\section*{One-loop grand potential of a Coulomb gas: a cutoff term wrongly kept}

Gaussian fluctuations of the potential about a uniform saddle give the pressure and the fugacity--density relation of a dilute Coulomb gas. The attempt in Section 2 is wrong: it keeps a cutoff-dependent term linear in $\kappa^2$. Sections 3 to 6 expose the term, remove it and measure its effect on intrinsic carriers in germanium.

\subsection*{1. Model and conventions}

Classical carriers of species $i$ and charge $z_ie$ move in a medium of uniform permittivity $\varepsilon\varepsilon_0$. Units are SI, and $\beta=1/k_BT$. The box is periodic with volume $V$; pressures and densities refer to $V\to\infty$, where $V^{-1}\sum_{\mathbf k}\to\int d^3k/(2\pi)^3$. The Bjerrum length and the pair potential of unit charges, in units of $k_BT$, are
\begin{equation}
\ell_B=\frac{\beta e^2}{4\pi\varepsilon\varepsilon_0},\qquad
v(\mathbf r)=\frac1V\sum_{0<k<\Lambda}\frac{4\pi\ell_B}{k^2}\,e^{i\mathbf k\cdot\mathbf r}.
\end{equation}
In the infinite box $v=(2\ell_B/\pi r)\,\mathrm{Si}(\Lambda r)$, with Si the sine integral, and this tends to $\ell_B/r$ for $\Lambda r\gg1$. The cutoff $\Lambda$ makes the contact value finite:
\begin{equation}
v_0\equiv v(0)=\frac{2\ell_B\Lambda}{\pi}.
\end{equation}
Omitting $\mathbf k=0$ amounts to a uniform compensating background and gives $\int v\,d^3r=0$. The fugacities can then be varied independently; neutrality is imposed on the densities afterwards.

With $a,b$ labelling particles, the energy and the grand partition function are
\begin{equation}\label{eq:model}
\beta U=\sum_{a<b}z_az_b\,v(\mathbf r_a-\mathbf r_b),\qquad
\Xi=\sum_{\{N_i\}}\prod_i\frac{\lambda_i^{N_i}}{N_i!}\int\prod_a d^3r_a\;e^{-\beta U}.
\end{equation}
The fugacity $\lambda_i$ has the dimension of a density. By convention it contains the chemical potential, the momentum integral and the whole energy of an isolated carrier. The grand potential is $-PV$, with
\begin{equation}\label{eq:thermo}
\beta P=\frac{\ln\Xi}{V},\qquad \rho_i=\lambda_i\frac{\partial(\beta P)}{\partial\lambda_i},\qquad \rho=\sum_i\rho_i .
\end{equation}
Three abbreviations are used throughout:
\begin{equation}\label{eq:defs}
\kappa_\lambda^2=4\pi\ell_B\sum_i\lambda_iz_i^2,\qquad
\kappa^2=4\pi\ell_B\sum_i\rho_iz_i^2,\qquad
s_i=\frac{z_i^2v_0}{2}=\frac{z_i^2\ell_B\Lambda}{\pi}.
\end{equation}

\paragraph{Setting.} Electrons and holes, $z_\mp=\mp1$, obey Boltzmann statistics in parabolic bands. The band edges are the energies of isolated carriers. Equilibrium of pair creation fixes the product of the fugacities:
\begin{equation}
\lambda_-\lambda_+=N_cN_v\,e^{-\beta E_g},\qquad
N_{c,v}=2\left(\frac{m_{c,v}k_BT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
By charge symmetry the undoped crystal is neutral at $\lambda_-=\lambda_+\equiv\lambda$. Wanted: the intrinsic density $n=\rho_-=\rho_+$ and the gap shift $\Delta E_g$, defined by $n^2=\lambda^2e^{-\beta\Delta E_g}$.

Take germanium at $T=400$ K. The compiled values $\varepsilon=16.2$ (Ioffe Institute) and $E_g=0.66$ eV (Wing 2021) refer to 300 K and are assumed to hold unchanged at $T$. Assume also density-of-states masses $m_c=0.5\,m_0$ and $m_v=0.3\,m_0$, with $m_0$ the free-electron mass and band multiplicities included, and a cutoff $\Lambda=0.2$ nm$^{-1}$. All numbers below belong to this model:
\begin{equation}
\lambda=6.47 \times 10^{14}\ \mathrm{cm^{-3}},\qquad
\ell_B=2.58\ \mathrm{nm},\qquad
\kappa_\lambda^{-1}=154\ \mathrm{nm}.
\end{equation}
The band-edge occupations are at most $\lambda/N_v=1.0 \times 10^{-4}$, consistent with Boltzmann statistics. The two dimensionless couplings are
\begin{equation}
g=\ell_B\kappa_\lambda=0.0167,\qquad s=\frac{\ell_B\Lambda}{\pi}=0.164.
\end{equation}

\subsection*{2. The attempt (wrong)}

Faulty equations carry a W, faulty quantities a subscript w.

\paragraph{Step 1.} Write the energy through the charge density $q(\mathbf r)=\sum_az_a\delta(\mathbf r-\mathbf r_a)$:
\begin{equation}\label{eq:W1}
\beta U_{\rm w}=\frac12\iint q(\mathbf r)\,v(\mathbf r-\mathbf r')\,q(\mathbf r')\,d^3r\,d^3r'.\tag{W1}
\end{equation}

\paragraph{Step 2.} Let $\phi$ be a real Gaussian field with zero mean, covariance $v$ and modes $0<k<\Lambda$. The Hubbard--Stratonovich identity reads $e^{-\beta U_{\rm w}}=\langle\exp(i\sum_az_a\phi(\mathbf r_a))\rangle$. The particles decouple, and the sums over $N_i$ exponentiate:
\begin{equation}\label{eq:W2}
\Xi_{\rm w}=\frac1{Z_0}\int\mathcal D\phi\;e^{-S_{\rm w}},\qquad
S_{\rm w}=\int d^3r\left[\frac{(\nabla\phi)^2}{8\pi\ell_B}-\sum_i\lambda_ie^{iz_i\phi}\right].\tag{W2}
\end{equation}
Here $Z_0$ is the same integral at zero fugacities.

\paragraph{Step 3.} Since $\int\phi\,d^3r=0$, the term linear in $\phi$ vanishes and $\phi=0$ is a saddle. To second order the action is $-V\sum_i\lambda_i+S_2$, with
\begin{equation}\label{eq:S2}
S_2=\int d^3r\,\frac{(\nabla\phi)^2+\kappa_\lambda^2\phi^2}{8\pi\ell_B}.
\end{equation}
There is one real mode per wave vector. Relative to $Z_0$, each contributes a factor $(1+\kappa_\lambda^2/k^2)^{-1/2}$. Hence $\beta P_{\rm w}=\sum_i\lambda_i-J$, where
\begin{equation}\label{eq:J}
J=\frac1{4\pi^2}\int_0^\Lambda k^2\ln\left(1+\frac{\kappa_\lambda^2}{k^2}\right)dk .
\end{equation}

\paragraph{Step 4.} Integrate by parts, then expand for $\kappa_\lambda\ll\Lambda$:
\begin{equation}\label{eq:Jexp}
\begin{split}
J&=\frac1{12\pi^2}\left[\Lambda^3\ln\left(1+\frac{\kappa_\lambda^2}{\Lambda^2}\right)+2\kappa_\lambda^2\Lambda-2\kappa_\lambda^3\arctan\frac{\Lambda}{\kappa_\lambda}\right]\\
&=\frac{\Lambda\kappa_\lambda^2}{4\pi^2}-\frac{\kappa_\lambda^3}{12\pi}+\frac{\kappa_\lambda^4}{8\pi^2\Lambda}+\dots
\end{split}
\end{equation}

\paragraph{Step 5.} Keep the two terms that survive at large $\Lambda$, and differentiate with $\partial\kappa_\lambda^2/\partial\lambda_i=4\pi\ell_Bz_i^2$:
\begin{equation}\label{eq:W3}
\beta P_{\rm w}=\sum_i\lambda_i-\frac{\Lambda\kappa_\lambda^2}{4\pi^2}+\frac{\kappa_\lambda^3}{12\pi},\tag{W3}
\end{equation}
\begin{equation}\label{eq:W4}
\rho_{i,\rm w}=\lambda_i\left(1-s_i+\tfrac12z_i^2\ell_B\kappa_\lambda\right).\tag{W4}
\end{equation}

\paragraph{Wrong answer.} For the intrinsic carriers $n_{\rm w}=\lambda(1-s+g/2)=5.47 \times 10^{14}$ cm$^{-3}$. To first order in $s$ and $g$, the gap shift is $k_BT(2s-g)=+10.7$ meV. The attempt thus claims that the interaction widens the gap and depletes the carriers.

\subsection*{3. The symptom}

\paragraph{The ideal gas is not recovered.} A lone carrier has no partner, so $U=0$ in \eqref{eq:model}. In any box, therefore,
\begin{equation}\label{eq:lone}
\Xi=1+V\sum_i\lambda_i+O(\lambda^2),
\end{equation}
and the term of $\rho_i$ linear in the fugacities is $\lambda_i$ itself. Equation \eqref{eq:W4} gives instead $\rho_{i,\rm w}/\lambda_i\to1-s_i$ as all fugacities vanish. An interaction correction survives at infinite dilution.

The surviving term is proportional to $\Lambda$, so the short-distance form of the pair potential controls the density of carriers that are arbitrarily far apart. Taken as it stands, \eqref{eq:W4} even makes $n_{\rm w}$ negative for $\Lambda>\pi(1+g/2)/\ell_B=1.23$ nm$^{-1}$.

\paragraph{The sign violates a bound.} In the ideal mixture, with average $\langle\cdots\rangle_{\rm id}$, the positions are independent and uniform. Because $v$ integrates to zero, $\langle U\rangle_{\rm id}=0$. Jensen's inequality gives $\langle e^{-\beta U}\rangle_{\rm id}\ge1$, that is,
\begin{equation}\label{eq:jensen}
\beta P\ge\sum_i\lambda_i .
\end{equation}
The integrand of \eqref{eq:J} is positive, so $\beta P_{\rm w}<\sum_i\lambda_i$ at every cutoff. The bound is violated.

\paragraph{The equation of state hides the fault.} Any term of $\beta P$ linear in the fugacities contributes equally to $\rho$ and drops out of the difference. From \eqref{eq:W3} and \eqref{eq:W4},
\begin{equation}
\beta P_{\rm w}-\rho_{\rm w}=-\frac{\kappa_\lambda^3}{24\pi},
\end{equation}
with no explicit $\Lambda$. A first-order check of the pressure against the density therefore passes. The test must be made at fixed fugacity, which is the condition that the band gap imposes on intrinsic carriers.

\subsection*{4. The faulty line}

The error enters in \eqref{eq:W1}. The double integral runs over all pairs $(a,b)$, including $a=b$, whereas \eqref{eq:model} has $a<b$:
\begin{equation}\label{eq:diag}
\frac12\iint q\,v\,q=\beta U+\frac{v_0}{2}\sum_az_a^2 .
\end{equation}
Each carrier of species $i$ has been given an extra energy $s_ik_BT$, its interaction with its own field. The energy of an isolated carrier is already in $\lambda_i$, through the band edge, so the self-energy is counted twice. In effect the fugacities have been rescaled:
\begin{equation}
\Xi_{\rm w}(\{\lambda_i\})=\Xi(\{\lambda_ie^{-s_i}\}).
\end{equation}
The one-particle term of \eqref{eq:W2} confirms this: it contains $\langle e^{iz_i\phi}\rangle=e^{-s_i}$, where \eqref{eq:lone} requires 1.

By \eqref{eq:defs}, the spurious energy per volume, in units of $k_BT$ and to first order, is
\begin{equation}\label{eq:self}
\sum_i\lambda_is_i=\frac{\ell_B\Lambda}{\pi}\,\frac{\kappa_\lambda^2}{4\pi\ell_B}=\frac{\Lambda\kappa_\lambda^2}{4\pi^2}.
\end{equation}
This is the term linear in $\kappa_\lambda^2$ that was kept in \eqref{eq:W3}.

\subsection*{5. The mended derivation}

\paragraph{Action.} Solve \eqref{eq:diag} for $\beta U$ before introducing the field. Each particle then brings a factor $e^{s_i}$:
\begin{equation}\label{eq:S}
S=\int d^3r\left[\frac{(\nabla\phi)^2}{8\pi\ell_B}-\sum_i\lambda_ie^{s_i}e^{iz_i\phi}\right].
\end{equation}

\paragraph{Loop counting.} Substitute $\ell_B\to t\ell_B$ and $\lambda_i\to\lambda_i/t$ at fixed $\Lambda$. This leaves $\kappa_\lambda$ unchanged, turns $s_i$ into $ts_i$ and puts a factor $1/t$ in front of the action. The ideal pressure is of order $1/t$. The determinant is of order $t^0$, and so is the first-order term of $e^{ts_i}$ at the saddle: the two must be kept together. The anharmonic terms, and the factor $e^{ts_i}$ in the quadratic term, first contribute at order $t$.

For two species of charge $\pm z$ and equal fugacity, the variables $\mathbf x=\kappa_\lambda\mathbf r$ and $\psi=z\phi$ display the parameter:
\begin{equation}
S=\frac1{4\pi g}\int d^3x\left[\tfrac12(\nabla_x\psi)^2-e^{s}\cos\psi\right],\qquad
g=z^2\kappa_\lambda\ell_B,\qquad s=\frac{g\Lambda}{\pi\kappa_\lambda}.
\end{equation}
The loop expansion is an expansion in $z^2\kappa_\lambda\ell_B$ at fixed $\Lambda/\kappa_\lambda$.

\paragraph{Pressure.} To one loop, $\beta P=\sum_i\lambda_i(1+s_i)-J$. With \eqref{eq:self} written as an integral over $k$,
\begin{equation}\label{eq:Pcut}
\beta P=\sum_i\lambda_i+\frac1{4\pi^2}\int_0^\Lambda k^2\left[\frac{\kappa_\lambda^2}{k^2}-\ln\left(1+\frac{\kappa_\lambda^2}{k^2}\right)\right]dk .
\end{equation}
For $y>0$ one has $0<y-\ln(1+y)<y^2/2$. The left inequality restores \eqref{eq:jensen}. The right one shows that the integral converges, and that extending it to infinity adds less than $\kappa_\lambda^4/8\pi^2\Lambda$. For $\kappa_\lambda\ll\Lambda$, \eqref{eq:Jexp} gives
\begin{equation}\label{eq:P}
\boxed{\beta P=\sum_i\lambda_i+\frac{\kappa_\lambda^3}{12\pi}}
\end{equation}

\paragraph{Densities.} Apply \eqref{eq:thermo} to \eqref{eq:Pcut}. The derivative of the integrand with respect to $\kappa_\lambda^2$ is $\kappa_\lambda^2/(k^2+\kappa_\lambda^2)$, so
\begin{equation}\label{eq:rhocut}
\rho_i=\lambda_i\left(1+\frac{z_i^2\ell_B\kappa_\lambda}{\pi}\arctan\frac{\Lambda}{\kappa_\lambda}\right).
\end{equation}
For $\kappa_\lambda\ll\Lambda$ this becomes
\begin{equation}\label{eq:rho}
\boxed{\rho_i=\lambda_i\left(1+\tfrac12z_i^2\ell_B\kappa_\lambda\right)}
\end{equation}
The finite cutoff lowers the correction term by a fraction less than $2\kappa_\lambda/\pi\Lambda$. At infinite dilution $\rho_i/\lambda_i\to1$, as \eqref{eq:lone} demands.

Does dilution bring back the ideal gas? The plot shows $n/\lambda$ from the mended \eqref{eq:rhocut} and the wrong \eqref{eq:W4} as the common fugacity $\lambda$ of electrons and holes is varied at fixed $\ell_B=2.58$ nm and $\Lambda=0.2$ nm$^{-1}$. The mended curve approaches 1 from above as screening fades, whereas the wrong one levels off at $1-s=0.836$, however far apart the carriers are.

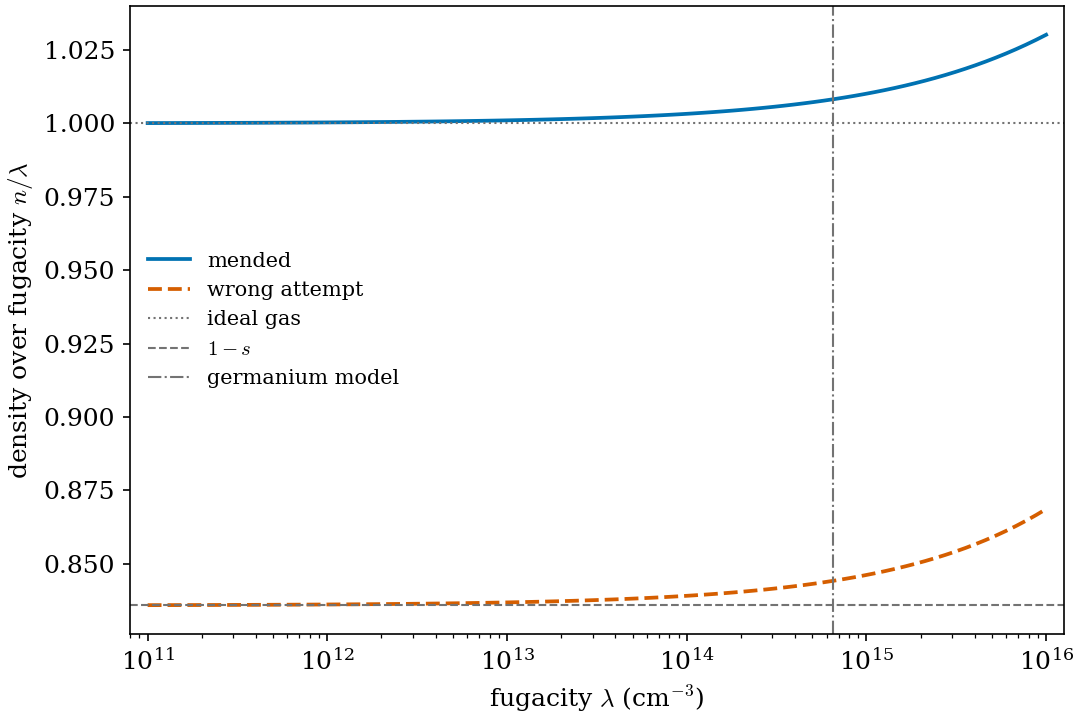

\paragraph{Elimination of the fugacities.} Summing \eqref{eq:rho} gives $\rho=\sum_i\lambda_i+\kappa_\lambda^3/8\pi$. Insert this in \eqref{eq:P} and use $\frac1{12}-\frac18=-\frac1{24}$. Replacing $\kappa_\lambda$ by $\kappa$ in a one-loop term changes the result at two-loop order, so
\begin{equation}\label{eq:DH}
\beta P=\rho-\frac{\kappa^3}{24\pi},\qquad \ln\frac{\lambda_i}{\rho_i}=-\tfrac12z_i^2\ell_B\kappa .
\end{equation}
These are the Debye--H\"uckel limiting laws for the pressure and the activity coefficient. The premises were Boltzmann statistics, uniform permittivity, first order in $z_i^2\ell_B\kappa_\lambda$ and $s_i$, and $\kappa_\lambda\ll\Lambda$.

\paragraph{Check without expanding $e^{s_i}$.} Differentiating the functional integral with action \eqref{eq:S} gives $\rho_i=\lambda_ie^{s_i}\langle e^{iz_i\phi}\rangle_S$. Evaluate the average with the Gaussian weight \eqref{eq:S2}, for which
\begin{equation}
G_0\equiv\langle\phi^2\rangle=\frac{2\ell_B}{\pi}\int_0^\Lambda\frac{k^2\,dk}{k^2+\kappa_\lambda^2}
=v_0-\frac{2\ell_B\kappa_\lambda}{\pi}\arctan\frac{\Lambda}{\kappa_\lambda}.
\end{equation}
Then $\rho_i=\lambda_i\exp[z_i^2(v_0-G_0)/2]$, whose first order is \eqref{eq:rhocut}. The term linear in $\Lambda$ cancels inside the exponent, leaving the difference between the bare and the screened self-energy. Without the factor $e^{s_i}$, the same average gives $n_{\rm w}=\lambda e^{-s+g/2}$ for $\kappa_\lambda\ll\Lambda$. Exponentiating the wrong result thus removes the negative densities but leaves the wrong dilute limit.

\subsection*{6. Size of the error}

For the intrinsic carriers $\kappa_\lambda^2=8\pi\ell_B\lambda$. To first order, \eqref{eq:P} and \eqref{eq:rho} give
\begin{equation}
n=\lambda\left(1+\frac g2\right),\qquad
\beta P=2\lambda\left(1+\frac g3\right),\qquad
\Delta E_g=-g\,k_BT=-\frac{e^2\kappa_\lambda}{4\pi\varepsilon\varepsilon_0}.
\end{equation}
The attempt adds $-s$ inside both brackets and $2s\,k_BT$ to the gap shift. For the germanium model at 400 K:

\begin{center}
\begin{tabular}{lccc}
 & ideal & wrong & mended\\ \hline
$n$ (cm$^{-3}$) & $6.47 \times 10^{14}$ & $5.47 \times 10^{14}$ & $6.53 \times 10^{14}$\\
$P$ (Pa) & $7.15$ & $6.02$ & $7.19$\\
$\Delta E_g$ (meV) & $0$ & $+10.7$ & $-0.576$
\end{tabular}
\end{center}

Screening narrows the gap and raises the density by 0.835\% above the ideal value. The attempt has the opposite sign for both effects, and its density lies 16.3\% below the mended one. The ratio of the spurious term to the true correction is
\begin{equation}
\frac{s}{g/2}=\frac{2\Lambda}{\pi\kappa_\lambda}=19.7,
\end{equation}
and it grows as $\lambda^{-1/2}$ on dilution. The error in the gap,
\begin{equation}
2s\,k_BT=\frac{e^2\Lambda}{2\pi^2\varepsilon\varepsilon_0}=11.3\ \mathrm{meV},
\end{equation}
is the self-energy of one electron plus one hole; at fixed $\varepsilon$ it is independent of temperature and density.

The next table evaluates the first-order formulas \eqref{eq:W4} and \eqref{eq:rhocut} as they stand for other assumed cutoffs, including those where $s$ is not small.

\begin{center}
\begin{tabular}{cccc}
$\Lambda$ (nm$^{-1}$) & $s$ & $n_{\rm w}/\lambda$ & $n/\lambda$\\ \hline
0.1 & $0.0821$ & $0.926$ & $1.00801$\\
0.5 & $0.410$ & $0.598$ & $1.00828$\\
1 & $0.821$ & $0.188$ & $1.00832$\\
2 & $1.64$ & $-0.633$ & $1.00834$
\end{tabular}
\end{center}

Over this range the wrong density changes sign. The mended density changes by less than one part in a thousand and approaches the cutoff-independent value $n/\lambda=1+g/2=1.00835$.